NORDHEIM RESISTIVITY OF MIXED SILICIDES

Result. Let the metal sublattice of the silicide A(1−x)B(x)Si_s be occupied at random by A and B. In the Born approximation, with a fixed Fermi surface, the disorder adds the resistivity

ρ_dis(x) = C x(1−x).

C does not depend on x and is quadratic in the difference of the potentials of a B atom and an A atom. For C > 0 the added part has its maximum C/4 at x = 1/2. The derivation gives C as an integral over the squared magnitude of the Fourier transform of this difference.

1. PREMISES AND CONVENTIONS

SI units. e > 0 is the elementary charge, so an electron carries −e. The electric field is F; the letter E stands for energy. Angle brackets ⟨…⟩ denote the average over occupations of the metal sites.

P1. Sites. A volume V holds N metal sites at positions R_j. The volume per metal site, equal to the volume per formula unit, is Ω = V/N. The silicon sublattice is full and unchanged. Atoms stay on their sites, and the crystal structure and Ω are the same for all x considered.

P2. Randomness. c_j = 1 if site j holds B, and c_j = 0 if it holds A. The c_j are independent, each equal to 1 with probability x.

P3. Potentials. An A atom at R_j contributes the screened potential energy v_A(r−R_j), a B atom v_B(r−R_j). Both functions are spherically symmetric and independent of x and of the neighbours.

P4. Fixed Fermi surface. The mean crystal is represented by one isotropic band, E = ħ²k²/(2m), with two spin states and with wave functions V^(−1/2) exp(ik·r). The mass m and the Fermi wave number k_F do not depend on x.

P5. Born approximation. The departure from the mean crystal scatters electrons at the golden-rule rate, with an amplitude of first order in that departure. Spin is conserved. The mean free path ℓ satisfies k_F ℓ ≫ 1.

P6. Transport. The field is weak, uniform and constant in time. The temperature satisfies k_B T ≪ E_F. The sample is large, and its resistivity follows from the averaged scattering rates.

P7. Background. Other scatterers are elastic, have rates that depend on the scattering angle alone, and are independent of the occupations and of x.

2. MEAN CRYSTAL AND FLUCTUATION

Define the difference potential

Δ(r) = v_B(r) − v_A(r).   (1)

The contribution of site j is

(1−c_j) v_A + c_j v_B = v_A + c_j Δ = (v_A + xΔ) + (c_j − x)Δ.

The first bracket is the same on every metal site. Together with the silicon potential it forms the mean crystal, which P4 replaces by the isotropic band. The remainder is the scattering potential

U(r) = Σ_j (c_j − x) Δ(r−R_j).   (2)

Two averages are needed. First,

⟨c_j − x⟩ = x(1−x) + (1−x)(−x) = 0.

Second, on one site,

⟨(c_j − x)²⟩ = x(1−x)² + (1−x)x² = x(1−x)[(1−x) + x] = x(1−x).

On two different sites the average factorises by independence, and each factor is zero. Therefore

⟨(c_i − x)(c_j − x)⟩ = x(1−x) δ_ij.   (3)

This variance is the origin of the factor x(1−x) in the final result.

3. AVERAGED SCATTERING RATE

Let q = k′ − k, and define the Fourier transform

D(q) = ∫ Δ(r) exp(−iq·r) d³r.   (4)

Since Δ is spherically symmetric, D depends on q = |q| alone. Shifting the origin to R_j in each term of (2) gives the matrix element

M(k′,k) = (1/V) D(q) Σ_j (c_j − x) exp(−iq·R_j).   (5)

Its average is zero. Its averaged square is

⟨|M|²⟩ = (|D(q)|²/V²) Σ_i Σ_j ⟨(c_i−x)(c_j−x)⟩ exp[−iq·(R_i−R_j)].

By (3) the terms with i = j survive, and their phase factors equal 1. Hence

⟨|M|²⟩ = N x(1−x) |D(q)|²/V².   (6)

The positions R_j have dropped out. The result therefore holds for any arrangement of the metal sites, including several metal sites in one primitive cell.

The golden rule gives the averaged rate from k to k′:

W(k,k′) = (2π/ħ) N x(1−x) (|D(q)|²/V²) δ(E′−E).   (7)

It is symmetric, W(k,k′) = W(k′,k), because D depends on the magnitude of q.

4. TRANSPORT RELAXATION TIME

Write the occupation as f = f₀(E) + g(k), with f₀ the Fermi function and g of first order in F. The net rate of gain of state k is

Σ_k′ W [f′(1−f) − f(1−f′)] = Σ_k′ W (f′−f).

The products ff′ cancel because W is symmetric. Scattering is elastic, so f₀ also cancels, which leaves −Σ_k′ W (g−g′).

In the steady state this balances the drift caused by the force −eF. With the velocity v = ħk/m and ∇_k f₀ = ħv ∂f₀/∂E, to first order in F,

−e F·v ∂f₀/∂E = −Σ_k′ W (g−g′).   (8)

Try

g = e τ (F·v) ∂f₀/∂E,   (9)

where τ depends on energy alone. The right side of (8) becomes

−e τ (∂f₀/∂E) Σ_k′ W (F·v − F·v′).

Let θ be the angle between k and k′. On the energy shell |v′| = |v|. Let β be the angle between F and k, and φ the azimuth of k′ about k. Then

F·v′ = F v (cos β cos θ + sin β sin θ cos φ).

W does not depend on φ, so the last term integrates to zero. In the sum, F·v′ may be replaced by (F·v) cos θ. Equation (8) is then satisfied if

1/τ = Σ_k′ W(k,k′) (1−cos θ).   (10)

The solution gives a unique current when scattering, repeated if necessary, connects all states of a shell. To see this, let h be the difference of two solutions, so that Σ_k′ W (h−h′) = 0. Multiply by h and sum over k. Symmetry of W turns the result into ½ Σ_k Σ_k′ W (h−h′)² = 0. So h is constant on each shell and carries no current.

5. CONDUCTIVITY

The current density, with the factor 2 for spin, is

J = −(2e/V) Σ_k v g = −(2e²/V) Σ_k τ v (F·v) ∂f₀/∂E.

The angular average of v(F·v) is v²F/3. By P6, −∂f₀/∂E acts as δ(E−E_F). The density of states per volume for both spins is m k_F/(π²ħ²) at the Fermi energy. Therefore

σ = e² τ (1/3)(ħk_F/m)² m k_F/(π²ħ²) = e² τ k_F³/(3π²m).

The electron density is n = k_F³/(3π²), so

σ = n e² τ/m,   ρ = m/(n e² τ).   (11)

Here τ is taken at the Fermi energy.

6. THE NORDHEIM COEFFICIENT

Final states of the same spin are summed by Σ_k′ → V/(2π)³ ∫ k′² dk′ dω, with dω the element of solid angle. The energy delta function gives

∫ k′² δ(E′−E_F) dk′ = k_F² / (ħ²k_F/m) = m k_F/ħ².

The azimuthal integral contributes 2π. Inserting (7) into (10),

1/τ_dis = (2π/ħ) [N x(1−x)/V²] [V/(8π³)] (m k_F/ħ²) 2π ∫₀^π |D(q)|² (1−cos θ) sin θ dθ.

The numerical factors combine to 4π²/(8π³) = 1/(2π), and N/V = 1/Ω. Thus

1/τ_dis = x(1−x) [m k_F/(2πħ³Ω)] ∫₀^π |D(q)|² (1−cos θ) sin θ dθ.   (12)

Now change from θ to q. On the Fermi sphere q = 2k_F sin(θ/2), so

q² = 2k_F²(1−cos θ),   q dq = k_F² sin θ dθ.

The angular integral becomes

[1/(2k_F⁴)] ∫₀^{2k_F} q³ |D(q)|² dq.

Insert this in (12), then use (11) with n = k_F³/(3π²):

ρ_dis = C x(1−x),

C = [3π m²/(4 ħ³ e² Ω k_F⁶)] ∫₀^{2k_F} q³ |D(q)|² dq.   (13)

By P1, P3 and P4, no quantity in C depends on x. Replacing Δ by λΔ replaces D by λD and C by λ²C, for any real λ. This is the meaning of “proportional to the squared difference of the site potentials”: the shape of the difference is held fixed and its strength is varied. The sign of the difference has no effect on C.

C is positive unless D vanishes throughout 0 < q < 2k_F, since D is continuous for an integrable Δ. For C > 0,

dρ_dis/dx = C(1−2x),   d²ρ_dis/dx² = −2C < 0,

so the maximum lies at x = 1/2 and equals C/4.

7. ADDITION TO THE BACKGROUND

Let M₀ be the amplitude of the background scatterers. Its cross term with the disorder amplitude averages to 2 Re(⟨M₀*⟩⟨M⟩), because background and occupations are independent. The factor ⟨M⟩ is zero. The rates therefore add.

Both rates depend on θ alone, so the trial solution (9) still solves (8), and (10) gives

1/τ = 1/τ₀ + 1/τ_dis.

Since n and m are fixed, (11) turns the sum of rates into a sum of resistivities:

ρ(x) = ρ₀ + C x(1−x),   ρ₀ = m/(n e² τ₀).   (14)

8. DILUTE SUBSTITUTION

For a small fraction x of B,

ρ_dis = Cx − Cx².

The initial slope is C. The linear form Cx exceeds the full expression by Cx², which is the fraction x/(1−x) of ρ_dis.

A dilute alloy thus gives access to C through its slope. Carrying that C to x = 1/2 is justified if P1 to P7 hold from 0 to 1/2.

At the other end, a small fraction 1−x of A in BSi_s gives the resistivity C(1−x) to first order. The two dilute slopes have equal magnitude, because interchange of A and B changes Δ to −Δ and leaves |D|² unchanged.

9. TWO FORMS OF THE DIFFERENCE POTENTIAL

Short-range difference. Suppose D(q) = D₀ is constant for 0 ≤ q ≤ 2k_F. Then ∫ q³ dq = 4k_F⁴. Define the cell-averaged difference δ = D₀/Ω, an energy. Equation (13) gives

C = 3π m² Ω δ²/(ħ³ e² k_F²) = 3π (ħ/e²) (mδ/ħ²)² Ω/k_F².   (15)

Check of dimensions: ħ/e² is a resistance, mδ/ħ² is an inverse length squared, and Ω/k_F² is a length to the fifth power. The product is resistance times length.

Gaussian difference. Let

Δ(r) = U₀ exp[−r²/(2w²)],   (16)

with strength U₀ and width w. In Cartesian coordinates the Fourier integral is a product of three Gaussian integrals, each equal to (2π)^(1/2) w exp(−q_i²w²/2). Hence

D(q) = (2π)^(3/2) U₀ w³ exp(−q²w²/2),
|D(q)|² = 8π³ U₀² w⁶ exp(−q²w²).

With the substitution u = q²w² and the upper limit y = 4k_F²w²,

∫₀^{2k_F} q³ exp(−q²w²) dq = [1/(2w⁴)] ∫₀^y u exp(−u) du = G(y)/(2w⁴),

G(y) = 1 − (1+y) exp(−y).   (17)

The last step is one integration by parts. The prefactors combine as (3π/4)(8π³)(1/2) = 3π⁴, so

C = 3π⁴ m² U₀² w² G(y)/(ħ³ e² Ω k_F⁶).   (18)

Limit check. Let w → 0 at fixed D₀ = (2π)^(3/2) U₀ w³. Expansion of (17) gives G = y²/2 + O(y³), thus G → 8k_F⁴w⁴. Also U₀² = D₀²/(8π³w⁶). Equation (18) then tends to 3π m² D₀²/(ħ³ e² Ω k_F²), which is (15).

10. WHERE THE PREMISES ENTER

Randomness. Suppose that the occupations are correlated, with

⟨(c_i−x)(c_j−x)⟩ = x(1−x) α_ij,   α_ii = 1.

The factor N in (6) is then replaced by Σ_i Σ_j α_ij exp[−iq·(R_i−R_j)]. This sum can depend on x through α_ij. The x-dependence of the rate is then no longer fixed by x(1−x) alone. P2 sets α_ij = 0 for i ≠ j.

Fixed Fermi surface. If k_F, m or D varied smoothly with x, (13) would give a differentiable function C(x), which need not be constant. The slope at the midpoint would be

d[C(x) x(1−x)]/dx at x = 1/2  =  C′(1/2)/4.

A maximum at x = 1/2 would then require C′(1/2) = 0. A constant C satisfies this condition.

Born approximation. Add the next term to the scattering amplitude:

T(k′,k) = M(k′,k) + Σ_p M(k′,p) M(p,k)/(E−E_p+i0).

The third-order part of |T|² contains three factors (c_j − x). By independence and zero mean, their average survives when all three belong to the same site, and it equals

⟨(c_j−x)³⟩ = x(1−x)³ − (1−x)x³ = x(1−x)(1−2x).

This adds to ρ_dis a term B x(1−x)(1−2x), with B of third order in Δ. Its slope at x = 1/2 is −B/2, so a nonzero B moves the maximum away from the midpoint. It also makes the dilute slopes C+B at the A end and −(C−B) at the B end. The symmetry between the two ends thus belongs to the Born term.

Constant background. Suppose that ρ₀ in (14) is replaced by ρ_A + (ρ_B−ρ_A)x. The stationary point of the total resistivity follows from ρ_B − ρ_A + C(1−2x) = 0:

x_max = 1/2 + (ρ_B−ρ_A)/(2C).

It lies inside 0 < x < 1 if |ρ_B−ρ_A| < C. The added part C x(1−x) keeps its maximum at x = 1/2.

11. NUMERICAL ILLUSTRATION: A MODEL OF Ti(1−x)Ta(x)Si₂ WITH DILUTE Ta

Take A = Ti, B = Ta, s = 2 and a tantalum fraction x = 0.02 on the metal sublattice. The parameters below are assumed, so the resistivities are those of the model and not measured properties of the silicide.

Assumed parameters:
volume per formula unit  Ω = 0.04 nm³
conduction electrons per formula unit  z = 2
band mass  m = free-electron mass
Gaussian difference strength  U₀ = 2 eV
Gaussian width  w = 0.1 nm
background resistivity  ρ₀ = 15 µΩ·cm

Step 1. Electron density and Fermi wave number:

n = z/Ω = 50 nm⁻³,
k_F = (3π²n)^(1/3) = 11.4 nm⁻¹.

Both are held fixed as Ta replaces Ti, as P4 demands.

Step 2. Range factor:

y = 4k_F²w² = 5.20,   G(y) = 0.966.

Step 3. Nordheim coefficient from (18):

C = 9.11 µΩ·cm.

Step 4. Added resistivity:

ρ_dis = C x(1−x) = 0.179 µΩ·cm.

The linear form Cx gives 0.182 µΩ·cm.

Step 5. Total resistivity from (14):

ρ = ρ₀ + ρ_dis = 15.18 µΩ·cm.

Step 6. Check of the condition k_F ℓ ≫ 1. With ℓ = ħk_Fτ/m and (11),

k_F ℓ = ħk_F²/(n e² ρ) = 3π²ħ/(e² k_F ρ) = 70.3.

This exceeds 10, in accord with P5. In this model the dilute tantalum therefore raises the resistivity by 1.19 percent of its background value.

The added resistivity ρ_dis is plotted against the tantalum fraction x, with Ω = 0.04 nm³, z = 2, U₀ = 2 eV and w = 0.1 nm held fixed and P1 to P7 assumed to hold from x = 0 to x = 1. The full form follows the straight lines Cx and C(1−x) only near the two ends. At x = 1/2 it reaches its maximum of 2.28 µΩ·cm, half the value at which the two lines cross.

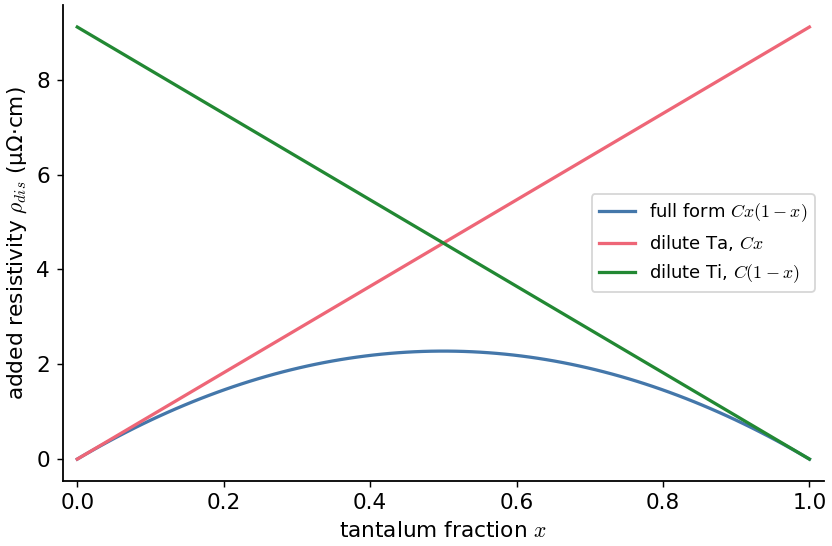

